How large are the errors of a finite-difference pressure and of a parabolic fit to E(V)?

My electronic-structure code returns the total energy E of a crystal at a chosen volume V, with some numerical noise. For fcc Cu I plan to sample volumes from 94 to 106 percent of the equilibrium volume V₀. I want two things from these energies: the pressure from a central difference, to check against the stress that the code reports, and the equilibrium volume from the minimum of a least-squares parabola.

How should I choose the finite-difference step, and what error is left at the best step? Is the minimum of the parabola biased, and if so, does adding more volumes inside the same window remove the bias? I would like a derivation in terms of the bulk modulus B and its pressure derivative B′.

Answer

Both systematic errors come from the cubic term of E(V), whose coefficient is fixed by B and B′. I first find that term, then carry it through the central difference and through the fit.

1. Premises and notation

(a) The noise-free energy E(V) is smooth over the sampled volumes and has a minimum at V₀, with positive second derivative. Energies, volumes and energy errors all refer to the same amount of material, say one atom.

(b) The pressure is P = −dE/dV, positive in compression. The bulk modulus at any volume is B(V) = −V dP/dV = V d²E/dV². Without an argument, B and B′ mean the values of B(V) and of dB(V)/dP at V₀. I take 1 + B′ > 0.

(c) Each computed energy is E(V) + ε, where |ε| ≤ δ. A constant offset shared by all the energies changes neither a difference nor the position of a minimum, so it is not counted in δ.

(d) The sampled volumes lie symmetrically about V₀. The relative step x and the relative half-width w of the window are small, and the results are expansions in them.

2. The cubic term of E(V)

Write E₂ and E₃ for the second and third derivatives of E with respect to V. Differentiating the definitions in (b) gives

dB(V)/dV = E₂ + V E₃,  dP/dV = −E₂.

By the chain rule, their ratio is the pressure derivative of the bulk modulus:

dB(V)/dP = −1 − V E₃/E₂.

At V₀ we have E₂ = B/V₀, and solving for E₃ gives

E₃ = −(1 + B′) B/V₀².  (1)

Introduce the volume strain u = (V − V₀)/V₀ and the abbreviation g = 1 + B′. The first derivative of E vanishes at V₀, so the Taylor expansion is

E = E(V₀) + B V₀ f(u),

f(u) = u²/2 − g u³/6 + c₄u⁴/24 + c₅u⁵/120 + …  (2)

The dimensionless numbers c₄ and c₅ are the fourth and fifth derivatives of f at u = 0; they are kept in order to obtain the first corrections. Since g > 0, a small compression costs more energy than an expansion of the same size: f(−u) − f(u) = g u³/3 at leading order.

3. The central-difference pressure

With a volume step ΔV = xV₀, x > 0, the estimate of the pressure at V₀ is

P_cd(x) = −[E(V₀ + ΔV) − E(V₀ − ΔV)]/(2ΔV).

The true pressure at V₀ is zero, so whatever this formula returns is its error.

First take noise-free energies. Inserting (2), the constant and all even powers of u cancel in the difference, and the odd powers double:

P_cd(x) = −B [f(x) − f(−x)]/(2x) = B g x²/6 − B c₅x⁴/120 + O(x⁶).  (3)

The leading truncation error is therefore B(1 + B′)x²/6. It is positive, so the crystal at equilibrium appears to be under compression. The second term of (3) is −c₅x²/(20g) times the first, and I drop it under the condition |c₅|x² ≪ 20g.

Now let the two energies carry errors ε₊ and ε₋. The formula is linear in the energies, so they add the term

−(ε₊ − ε₋)/(2V₀x).

By (c) its magnitude is at most 2δ/(2V₀x) = δ/(V₀x). This bound is reached, with the same sign as the truncation error, when ε₊ = −δ and ε₋ = +δ. The worst-case error is thus the sum

ΔP(x) = B(1 + B′)x²/6 + δ/(V₀x).  (4)

4. The best step

The first term of (4) grows with x and the second falls. Setting the derivative to zero gives

B g x/3 − δ/(V₀x²) = 0,

so the best step x* obeys

x*³ = 3δ/[B V₀(1 + B′)].  (5)

The second derivative of (4), Bg/3 + 2δ/(V₀x³), is positive for every x > 0, so this is the minimum.

Equation (5) can be rewritten as δ/(V₀x*) = B g x*²/3. At the best step the noise bound is therefore twice the truncation error, and their sum is

ΔP(x*) = B g x*²/2 = (1/2)(Bg)^(1/3) (3δ/V₀)^(2/3).  (6)

Reducing δ by a factor of 8 halves the best step and divides the remaining error by 4.

The same step results from a statistical premise in place of (c). Let ε₊ and ε₋ be independent, with zero mean and standard deviation σ. The noise term then has zero mean and variance 2σ²/(2V₀x)², and the mean-square error of the pressure is

(B g x²/6)² + σ²/(2V₀²x²).

Its derivative vanishes when B²g²x³/9 = σ²/(V₀²x³), that is, at x³ = 3σ/(B V₀g). This is (5) with σ in place of δ.

5. The least-squares parabola

Take noise-free energies again; the noise is restored in section 7. Because u is linear in V and f is linear in E, fitting a parabola to E(V) is the same as fitting

q(u) = a₀ + a₁u + a₂u²

to f(u). Let ⟨…⟩ denote the average, with equal weights, over the sampled strains in −w ≤ u ≤ w, and write m₂ = ⟨u²⟩, m₄ = ⟨u⁴⟩ and m₆ = ⟨u⁶⟩. The odd moments vanish by (d). Assume at least three distinct volumes. Then u² is not constant over the sample, and its variance m₄ − m₂² is positive.

Setting to zero the derivatives of ⟨(f − q)²⟩ with respect to a₀, a₁ and a₂ gives the normal equations

a₀ + m₂a₂ = ⟨f⟩,
m₂a₁ = ⟨uf⟩,
m₂a₀ + m₄a₂ = ⟨u²f⟩.

The middle equation gives a₁ directly, and eliminating a₀ between the other two gives a₂:

a₁ = ⟨uf⟩/m₂,  a₂ = (⟨u²f⟩ − m₂⟨f⟩)/(m₄ − m₂²).  (7)

Now insert (2). By symmetry the odd powers of u go into a₁ and the even powers into a₂:

a₁ = −g m₄/(6m₂) + c₅m₆/(120m₂) + O(w⁶),

a₂ = 1/2 + c₄(m₆ − m₂m₄)/[24(m₄ − m₂²)] + O(w⁴).  (8)

The fit has replaced u³ by its best linear approximation on the sample, (m₄/m₂)u, and so has acquired a slope at u = 0 that the true curve lacks. Its minimum lies where dq/du = 0, at u_fit = −a₁/(2a₂). Hence the fitted equilibrium volume V_fit satisfies

u_fit = (V_fit − V₀)/V₀ = g m₄/(6m₂) + O(w⁴).  (9)

This shift is tied directly to the error of section 3. Symmetry of the sample allows f(u) in ⟨uf⟩ to be replaced by its odd part [f(u) − f(−u)]/2, which by (3) equals −uP_cd(|u|)/B. The pressure that the parabola assigns to V₀ is then

P_fit = −B a₁ = ⟨u² P_cd(|u|)⟩/m₂.

It is the average of the central differences of all the symmetric pairs of volumes, weighted by u². At leading order u_fit = P_fit/B, the expansion needed to relieve this spurious pressure.

6. A uniform window, and a finite number of points

For a window sampled uniformly and densely, the average is the integral from −w to w divided by 2w, so

m₂ = w²/3,  m₄ = w⁴/5,  m₆ = w⁶/7.

The ratios needed in (8) are m₄/m₂ = 3w²/5, m₆/m₂ = 3w⁴/7 and (m₆ − m₂m₄)/(m₄ − m₂²) = 6w²/7. They give

a₁ = −g w²/10 + c₅w⁴/280 + O(w⁶),

2a₂ = 1 + c₄w²/14 + O(w⁴).

Dividing, and expanding the denominator, we obtain

(V_fit − V₀)/V₀ = (1 + B′)w²/10 − (c₅/280 + g c₄/140)w⁴ + O(w⁶).  (10)

At leading order the parabola overestimates V₀ by the fraction (1 + B′)w²/10, whatever the value of B. The lattice constant of a cubic crystal is proportional to V^(1/3), so it is overestimated by one third of this fraction, (1 + B′)w²/30.

For N equally spaced volumes that include both ends of the window, the strains are w(2k − N − 1)/(N − 1), with k = 1, …, N. The formulas for sums of powers of integers give

Σ(2k − N − 1)² = N(N² − 1)/3,

Σ(2k − N − 1)⁴ = N(N² − 1)(3N² − 7)/15.

Hence m₄/m₂ = w²(3N² − 7)/[5(N − 1)²], and (9) becomes

(V_fit − V₀)/V₀ = K(N)(1 + B′)w²/10 + O(w⁴),

K(N) = (3N² − 7)/[3(N − 1)²] = 1 + 2(3N − 5)/[3(N − 1)²].  (11)

The factor K equals 5/3 for three points, exceeds 1 for every N ≥ 3, and tends to 1 as N grows. Increasing the number of equally spaced points in a fixed window therefore takes the bias toward (10) and does not remove it. Halving w at fixed N divides the leading bias by 4.

7. Noise in the fit

The coefficients (7) are linear in the data. Energy errors ε change a₁ by ⟨uε⟩/(m₂BV₀), whose magnitude is at most δ⟨|u|⟩/(m₂BV₀). For the dense window ⟨|u|⟩ = w/2, and this bound is 3δ/(2BV₀w). Since 2a₂ = 1 at leading order, it is also the bound on the resulting change of u_fit.

By (7), the errors change a₂ by an amount of order δ/(BV₀w²), and I require this to be much less than 1. Because u_fit is of order w², that change moves it by an amount of order δ/(BV₀), which is one power of w higher than the effect through a₁. Keeping the leading bias and the leading noise term, the worst-case relative volume error is

Δu(w) = (1 + B′)w²/10 + 3δ/(2BV₀w).  (12)

This has the same form as (4). Its derivative vanishes at the half-width w* given by

w*³ = 15δ/[2BV₀(1 + B′)] = (5/2)x*³,

where the noise term is twice the bias and Δu(w*) = 3(1 + B′)w*²/10.

8. Numerical illustration for the Cu window

In a cubic crystal, an equal strain e along all three axes produces a stress (C₁₁ + 2C₁₂)e and a relative volume change 3e, so B = (C₁₁ + 2C₁₂)/3. The compiled room-temperature values for Cu listed by Blaschke, C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa, give B = 136.9 GPa.

Take a model solid with this bulk modulus and with the assumed parameters V₀ = 12 Å³ per atom, B′ = 5 and δ = 0.1 meV per atom. The errors below belong to this model. Its energy scale is BV₀ = 10.3 eV per atom, and your window has w = 0.06.

To compare the expansions with a complete curve, assume also that the bulk modulus is linear in pressure, −V dP/dV = B + B′P (the Murnaghan form). Integrating from P = 0 at V₀ gives P = (B/B′)[(1 + u)^(−B′) − 1]. Integrating df/du = −P/B from f(0) = 0 then gives

f(u) = u/B′ + [(1 + u)^(1 − B′) − 1]/[B′(B′ − 1)].  (13)

Its second derivative is (1 + u)^(−g), so c₄ = g(g + 1) and c₅ = −g(g + 1)(g + 2).

For the pressure, (5) gives x* = 0.0170. The two terms of (4) at a short step, at the best step and at the ends of the window are:

• x = 0.002: truncation 0.548 MPa, noise bound 668 MPa, sum 668 MPa.
• x = 0.0170: truncation 39.4 MPa, noise bound 78.7 MPa, sum 118 MPa.
• x = 0.06: truncation 493 MPa, noise bound 22.3 MPa, sum 515 MPa.

The noise-free central difference of the complete curve (13) at x = 0.06 is 498 MPa, against the leading term of 493 MPa. Using the two ends of the window makes the worst-case error 4.4 times its value at the best step.

How much accuracy is lost when the step is too short or too long? The plot shows the worst-case error (4) and its two terms on logarithmic axes, for steps from x = 0.002 up to the ends of the window at x = 0.06, with B = 136.9 GPa, B′ = 5, V₀ = 12 Å³ and δ = 0.1 meV per atom held fixed. The noise bound falls as 1/x and the truncation error rises as x², so their sum passes through a broad minimum of 118 MPa (horizontal line) at x* = 0.0170, where the noise bound is twice the truncation error.

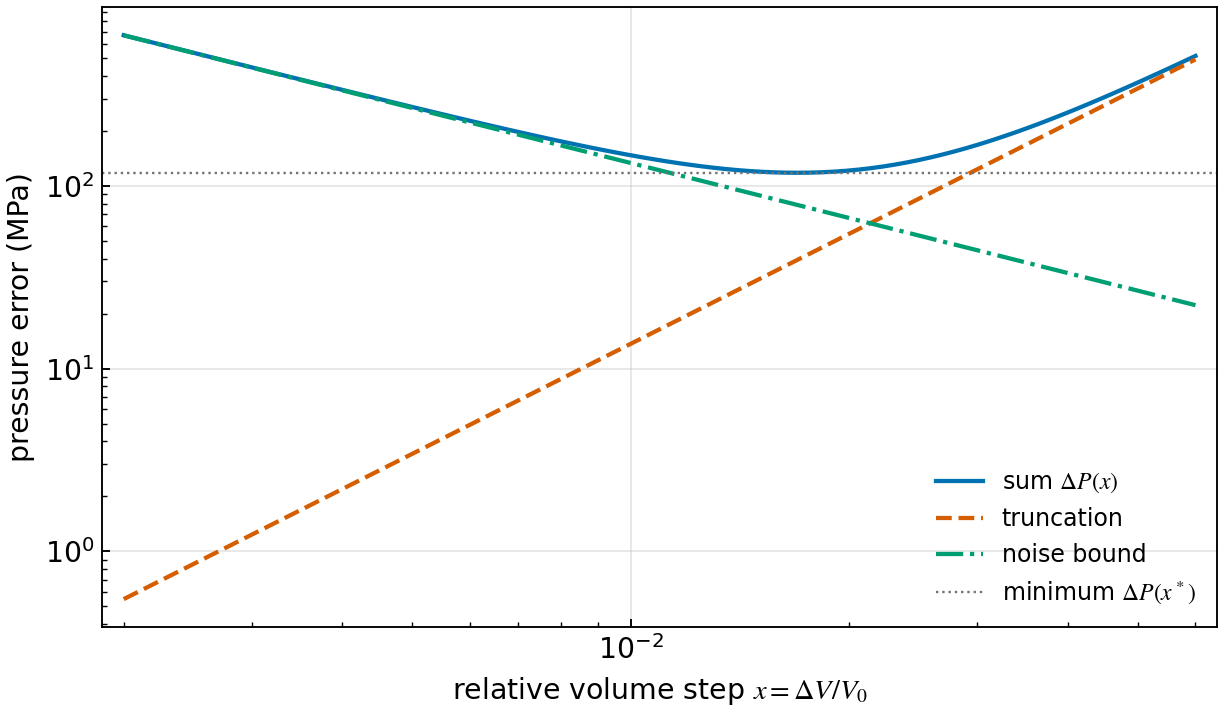

For the volume, the overestimate of V₀ from the leading terms of (10) and (11) compares as follows with the fit (7) applied to the complete curve (13):

• 3 points: 0.360 % at leading order, 0.359 % from the complete curve.
• 7 points: 0.280 % at leading order, 0.279 % from the complete curve.
• 13 points: 0.250 % at leading order, 0.249 % from the complete curve.
• Dense sampling: 0.216 % at leading order, 0.215 % from the complete curve.

In each case the leading term is within one percent of the complete result. For dense sampling it corresponds to a spurious pressure P_fit = 296 MPa, a volume too large by 0.0259 Å³ per atom, and a lattice constant too large by 0.072 %.

The small parameter of section 7 is δ/(BV₀w²) = 0.0027, and the noise term of (12) is 0.024 %. On this window the model's bias is thus 8.9 times the noise bound. Narrowing the half-width from 6 % to w* = 2.3 % lowers the worst-case volume error from 0.24 % to 0.095 %.